# Third radial mode across a 5 cm gap: what the wafer receives

## Setup and conventions

My cell is a cylinder of radius $R$ with an insulated side wall. The wafer, 300 mm across, fills the bottom at $z=0$, and the anode plane lies at $z=L$, with $L=$ 5 cm. I count current density as positive towards the wafer, so $i=\kappa\,\partial\phi/\partial z$ in an electrolyte of uniform conductivity $\kappa$.

The anode segments are set to deliver

$$i_a(r)=i_0+a\,J_0(kr),\qquad J_1(kR)=0,$$

with $i_0=$ 200 A/m² and $a=$ 20 A/m². The third mode takes the third positive zero of $J_1$, so $kR=$ 10.173 and $kL=$ 3.39.

The wafer is a model with assumed parameters:

- electrolyte conductivity $\kappa=$ 50 S/m
- interfacial area resistance $\rho=$ 2.5 Ω cm², uniform and linear
- seed sheet resistance $R_s=$ 0.5 Ω per square, uniform, with an equipotential contact ring at $r=R$

All equations are linear, so I treat the mode separately from the mean current. Below, $\phi$ and $V$ are the potentials that the mode adds in the electrolyte and in the seed. The question is the amplitude $a_w$ of the mode in the wafer current.

## Wrong attempt

**This attempt is wrong. I keep it for its faulty line.**

**(W1)** No current crosses the side wall, so the anode and the wafer carry the same total current:

$$\int_0^R i_w\,r\,dr=\int_0^R i_a\,r\,dr .$$

**(W2)** The same balance applies to each ring. Its current runs straight down, and the ring prints its current unchanged on the wafer: $i_w(r)=i_a(r)$.

**(W3)** Hence $a_w=a=$ 20 A/m². The wafer centre, where $J_0=1$, receives an excess of 10% of the mean current density.

**Wrong answer: $a_w=$ 20 A/m².**

## The symptom

The total current does not expose the mistake. The mode has zero mean,

$$\int_0^R J_0(kr)\,r\,dr=\frac{R\,J_1(kR)}{k}=0,$$

so (W1) holds for any value of $a_w$. I need a balance on a smaller volume, and for that I need the potential.

Two conditions hold at the wafer. The interface gives $\phi-V=\rho\,i_w$. In the seed, the sheet current $-\nabla V/R_s$ collects what arrives, so $-\nabla^2V/R_s=i_w$. For $i_w=a_wJ_0(kr)$ this yields

$$V=\frac{R_s a_w}{k^2}\,J_0(kr)+\text{const}.$$

The constant sets $V=0$ at the contact ring. It shifts $\phi$ equally and drives no current. The mode sends no net current into the ring, since $V'(R)\propto J_1(kR)=0$.

Now I take (W2) at its word: the vertical current is $a\,J_0(kr)$ at every height. Integrating $\kappa\,\partial\phi/\partial z$ upwards from the wafer gives

$$\phi=a\,J_0(kr)\left[\rho+\frac{R_s}{k^2}+\frac{z}{\kappa}\right]+\text{const}.$$

This potential varies with $r$, so it drives a radial current density $-\kappa\,\partial\phi/\partial r$. I draw an imaginary cylinder of radius $r<R$ and height $L$ about the axis. The mode current entering its top is $I_{top}=2\pi r a J_1(kr)/k$. The current leaving through its side satisfies, wherever $J_1(kr)\neq0$,

$$\frac{I_{side}}{I_{top}}=kL\,g+\frac{(kL)^2}{2},\qquad g=\kappa\left(k\rho+\frac{R_s}{k}\right).$$

Here $g=$ 1.22, and the ratio is 9.87. Yet (W2) also sends all of $I_{top}$ out through the bottom. The currents into and out of the cylinder would not balance, in a steady state. That is the contradiction. A perfectly conducting wafer with $g=0$ does not remove it, because $(kL)^2/2$ remains.

## The faulty line

The fault is **(W2)**. The insulated wall stands at $r=R$, while the boundary between two neighbouring rings is open electrolyte. The balance inside radius $r$ is

$$I_{top}=I_{bottom}+I_{side},$$

and (W2) dropped $I_{side}$.

## Mended derivation

Charge conservation in the uniform electrolyte is $\nabla^2\phi=0$. With the radial shape $J_0(kr)$, the height profile obeys $G''=k^2G$. I write

$$\phi=a_w\,G(z)\,J_0(kr)+\text{const}.$$

The side wall is satisfied because $J_1(kR)=0$. The wafer fixes both starting values:

$$G(0)=\rho+\frac{R_s}{k^2},\qquad \kappa\,G'(0)=1.$$

Therefore

$$G(z)=\left(\rho+\frac{R_s}{k^2}\right)\cosh kz+\frac{\sinh kz}{\kappa k}.$$

At the anode the current amplitude must equal $a$:

$$a=a_w\,\kappa\,G'(L)=a_w\left[\cosh kL+\kappa\left(k\rho+\frac{R_s}{k}\right)\sinh kL\right].$$

The spatial filter is thus

$$\boxed{T=\frac{a_w}{a}=\frac{1}{\cosh kL+\kappa\left(k\rho+R_s/k\right)\sinh kL}}$$

The solution is unique. The difference of two solutions would have no anode current and zero potential at the contact ring, so it would dissipate no power and vanish.

The missing side current now closes the balance. Integrating the radial current over the height gives

$$\frac{I_{side}}{I_{top}}=T\int_0^L\kappa k^2G\,dz=T\left(\frac1T-1\right)=1-T.$$

In this setting 97.0% of the mode current entering the top of any such inner cylinder leaves sideways, towards rings of opposite sign.

One warning to myself: $T$ does not describe the mean. As $k\to0$ the formula tends to $1/(1+\kappa R_sL)$, whereas (W1) transmits the mean current density in full. The seed relation $V\propto R_s/k^2$ was derived for a mode with no net current into the contact ring, and the mean current does not meet that premise.

## Size of the error

For the third mode $T=$ 0.0304, so

$$a_w=T\,a .$$

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Wafer amplitude (A/m²) | 20 | 0.608 |
| Mode's contribution at the centre (% of $i_0$) | 10 | 0.304 |

**The slip overstates the mode on the wafer by a factor $1/T=$ 32.9.** In this model the overstatement is 19.4 A/m².

The factor splits as

$$\frac1T=\cosh kL\,\left(1+g\tanh kL\right).$$

The gap contributes $\cosh kL=$ 14.9, and the resistances of interface and seed multiply this by 2.21. Since $g>0$, the wafer resistances can only lower $T$ below $1/\cosh kL$.

The same cell treats the first three modes differently:

| Mode | $kL$ | $T$ | Overstatement $1/T$ |
|---|---|---|---|
| 1 | 1.28 | 0.245 | 4.08 |
| 2 | 2.34 | 0.0911 | 11.0 |
| 3 | 3.39 | 0.0304 | 32.9 |

Of these three, the pattern with the most rings suffers the largest error. To put a chosen amplitude $a_w$ on the wafer, I must set $a=a_w/T$ at the anode: for 2 A/m² in the third mode, that is 65.8 A/m² instead of the 2 A/m² that (W2) would suggest.

How strongly does the width of the gap decide what fraction of each mode reaches the wafer? The plot shows $T$ against $L$ for the first three modes, with the wafer diameter held at 300 mm, $\kappa=$ 50 S/m, $\rho=$ 2.5 Ω cm² and $R_s=$ 0.5 Ω per square; the vertical line marks my gap of 5 cm. All three curves start from $T=1$, the value (W2) assumes, only at vanishing gap, and they fall as the gap widens, with the third mode always lowest.

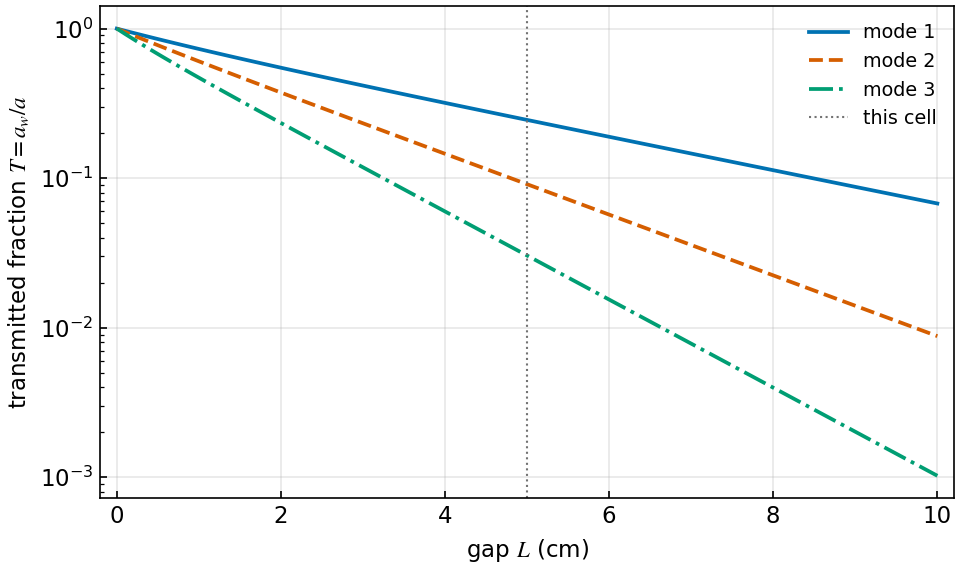

